## Injection and ballistic currents: limits and scaling

**Conventions.** The field is $\mathbf E\,e^{-i\omega t}+\text{c.c.}$, the electron charge is $-e$, and $\mathbf r_{cv}=\langle c\mathbf k|\mathbf r|v\mathbf k\rangle$. Bands are nondegenerate at general $\mathbf k$, the valence band is full and the conduction band empty. Only population currents are counted; the shift current, which comes from interband coherence, is left out.

### Time-reversal selection

The golden rule for the perturbation $e\,\mathbf r\cdot\mathbf E$ gives $dJ^a/dt=\eta^{abc}E^bE^{c*}$, with

$$\eta^{abc}=-\frac{2\pi e^3}{\hbar}\int\!\frac{d^3k}{(2\pi)^3}\,(v_c-v_v)^a\,r^b_{cv}r^c_{vc}\,\delta(E_c-E_v-\hbar\omega).$$

In a non-magnetic crystal, $\mathbf k\to-\mathbf k$ reverses the velocities and conjugates $r^b_{cv}r^c_{vc}$. Averaging the two points replaces this product by $i\,\mathrm{Im}(r^b_{cv}r^c_{vc})$, which is antisymmetric in $bc$. Linear light has $\mathbf E\times\mathbf E^*=0$ and injects nothing.

For $\mathbf E=E_0(\cos\chi,\,i\sin\chi,\,0)$ with $|\chi|\le\pi/4$,

$$|\mathbf r_{cv}\cdot\mathbf E|^2_{\mathbf k}-|\mathbf r_{cv}\cdot\mathbf E|^2_{-\mathbf k}=2E_0^2\sin2\chi\;\mathrm{Im}(r^x_{cv}r^y_{vc}).$$

Injection therefore scales as $\sin2\chi=2\chi(1-\tfrac23\chi^2+\dots)$ near linear polarisation and is largest for circular light, $|\chi|=\pi/4$.

### A model for trigonal Te

The model crystal is assumed to have point group 32 with its threefold axis along $z$, a gap $G$, and isotropic parabolic bands of reduced mass $\mu$, so that $\mathbf v_c-\mathbf v_v=\hbar\mathbf k/\mu$. The mean of $|r^x_{cv}|^2$ over directions of $\mathbf k$ equals that of $|r^y_{cv}|^2$ and is a constant $r_0^2$. Chirality enters through the assumed form

$$\mathrm{Im}(r^x_{cv}r^y_{vc})=r_0^2\,\frac{k_z}{\sqrt{k^2+\kappa^2}}.$$

It is odd in $\mathbf k$, as time reversal demands. With $\varepsilon=\hbar\omega-G$, the pair generation rate per volume is

$$g=\frac{2\pi e^2E_0^2r_0^2}{\hbar}\,\frac{1}{4\pi^2}\Big(\frac{2\mu}{\hbar^2}\Big)^{3/2}\sqrt{\varepsilon}=\frac{\alpha I}{\hbar\omega},$$

where $\alpha$ is the absorption coefficient and $I$ the intensity inside the crystal.

**Dimensional analysis.** The constants $\hbar,\mu,\kappa$ form one velocity, $\hbar\kappa/\mu$, and one energy, $E_\kappa=\hbar^2\kappa^2/2\mu$. Let electrons and holes share one momentum relaxation time $\tau$, and let the light start at $t=0$. Then $J_z$ is $eg\tau\hbar\kappa/\mu$ times a function of $s=\varepsilon/E_\kappa$, $t/\tau$ and $\chi$. The angular average of $k_z^2$ supplies it:

$$J_z=-\sin2\chi\;\frac{eg\tau\hbar\kappa}{3\mu}\,F(s)\,\big(1-e^{-t/\tau}\big),\qquad F(s)=\frac{s}{\sqrt{1+s}}.$$

### Regimes of the injection current

- **Time.** For $t\ll\tau$ the last factor is $(t/\tau)(1-t/2\tau+\dots)$. For $t\gg\tau$ it is $1-e^{-t/\tau}$, close to 1. The leading forms meet at $t=\tau$, where the factor is 0.632.
- **Photon energy.** For $s\ll1$, $F=s(1-s/2+\dots)$. For $s\gg1$, $F=\sqrt s\,(1-1/2s+\dots)$. The leading forms meet at $s=1$. At fixed $E_0$, $g\propto\sqrt s$, so the current crosses from $s^{3/2}$ to $s$.

### The linear ballistic current

For linear light the golden-rule generation is even in $\mathbf k$. A ballistic current then needs an asymmetry from processes which that rate omits: scattering by phonons or impurities, or the electron–hole (excitonic) interaction.

The last case shows the mechanism. Let $A_{\mathbf k}$ be the optical amplitude and $V_{\mathbf k\mathbf q}$ the interaction between pair states. To first order in $V$, the energy-conserving part of the final-state correction is $-i\pi\sum_{\mathbf q}V_{\mathbf k\mathbf q}A_{\mathbf q}\,\delta(E_{\mathbf k}-E_{\mathbf q})$. It changes $|A_{\mathbf k}|^2$ by

$$2\pi\sum_{\mathbf q}\mathrm{Im}\big(A^*_{\mathbf k}V_{\mathbf k\mathbf q}A_{\mathbf q}\big)\,\delta(E_{\mathbf k}-E_{\mathbf q}).$$

Time reversal conjugates $A$ and $V$, so this term is odd in $\mathbf k$ and can carry current. The resulting asymmetry is linear in $V$.

Define $\xi=-\langle(v_c-v_v)^x\rangle/v_0$ for light polarised along $x$, a twofold axis, with $v_0=\hbar k/\mu$ and $l_0=v_0\tau$. The steady current is

$$j_x=e\,\xi\,l_0\,\frac{\alpha I}{\hbar\omega}.$$

Point group 32 makes it proportional to $|E_x|^2-|E_y|^2$, hence to $\cos2\chi$, and forbids a linear-light current along $z$ for this geometry.

At equal intensity, the ratio of the linear-light current to the circular-light current is

$$R=3|\xi|\sqrt{\frac{1+s}{s}}=\begin{cases}3|\xi|\,s^{-1/2}(1+s/2+\dots),&s\ll1\\ 3|\xi|\,(1+1/2s+\dots),&s\gg1.\end{cases}$$

With $\xi$ taken as independent of $s$ and $|\xi|<1/3$, the two are equal at

$$s_*=\frac{9\xi^2}{1-9\xi^2},$$

and the linear one is larger below $s_*$. For $|\xi|\ge1/3$ it is larger at every finite $s$. Within one elliptical beam, $|j_x|=|J_z|$ at $\tan2|\chi_*|=R$.

### Numbers for the model

The assumed parameters are $G=$ 0.3 eV, $\mu=$ 0.1 $m_e$, $\kappa=$ 0.3 nm$^{-1}$, $\tau=$ 1 ps and $|\xi|=$ 0.1. They give $E_\kappa=$ 34.3 meV, so the crossover $s=1$ lies at $\hbar\omega=$ 0.334 eV.

| $\hbar\omega$ (eV) | $s$ | $F(s)$ | two-term form | $R$ |
|---|---|---|---|---|
| 0.305 | 0.146 | 0.136 | 0.135 (small $s$) | 0.841 |
| 0.34 | 1.17 | 0.793 | near crossover | 0.409 |
| 0.6 | 8.75 | 2.80 | 2.79 (large $s$) | 0.317 |

At 0.34 eV, take an assumed $\alpha=$ 1000 cm$^{-1}$ and $I=$ 1000 W cm$^{-2}$. Circular light then drives a steady $|J_z|=$ 27.0 A cm$^{-2}$, and linear light along $x$ drives $|j_x|=$ 11.0 A cm$^{-2}$ with $l_0=$ 375 nm. In one elliptical beam the two components match at $|\chi_*|=$ 11.1°.

The currents for linear and circular light become equal at $\varepsilon_*=s_*E_\kappa=$ 3.39 meV above the gap. The sharp energy delta function presumes $\varepsilon\gg\hbar/\tau$; at $\varepsilon_*$ the ratio $\varepsilon_*\tau/\hbar$ is 5.15.

The scaled excess energy $s=\varepsilon/E_\kappa$ is varied in the figure at fixed $|\xi|=$ 0.1, with the steady currents for circular light and for linear light along $x$ in units of $eg\tau\hbar\kappa/\mu$. The circular-light current passes from its small-$s$ limit to its large-$s$ limit around $s=1$, where the two limits meet. It crosses the linear-light current at $s_*=$ 0.0989, below which the linear one is larger.

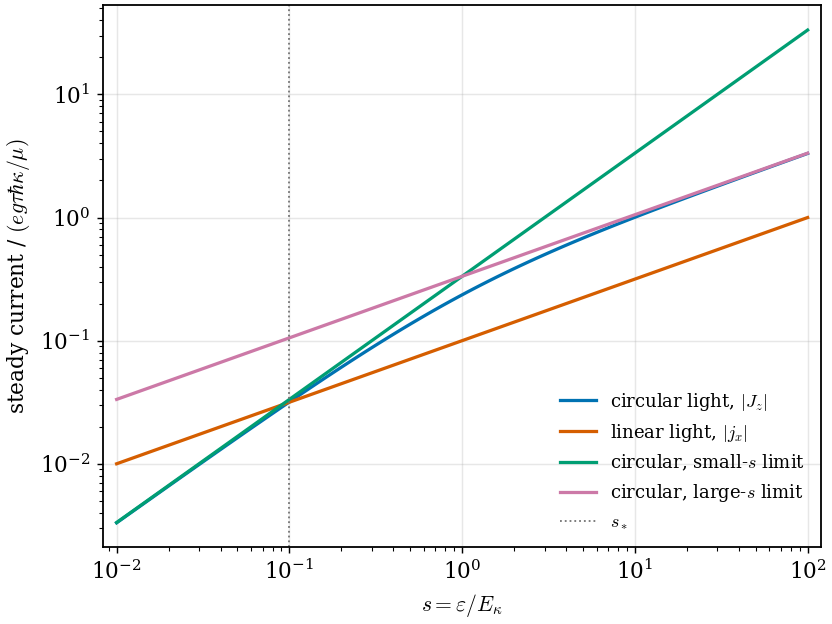

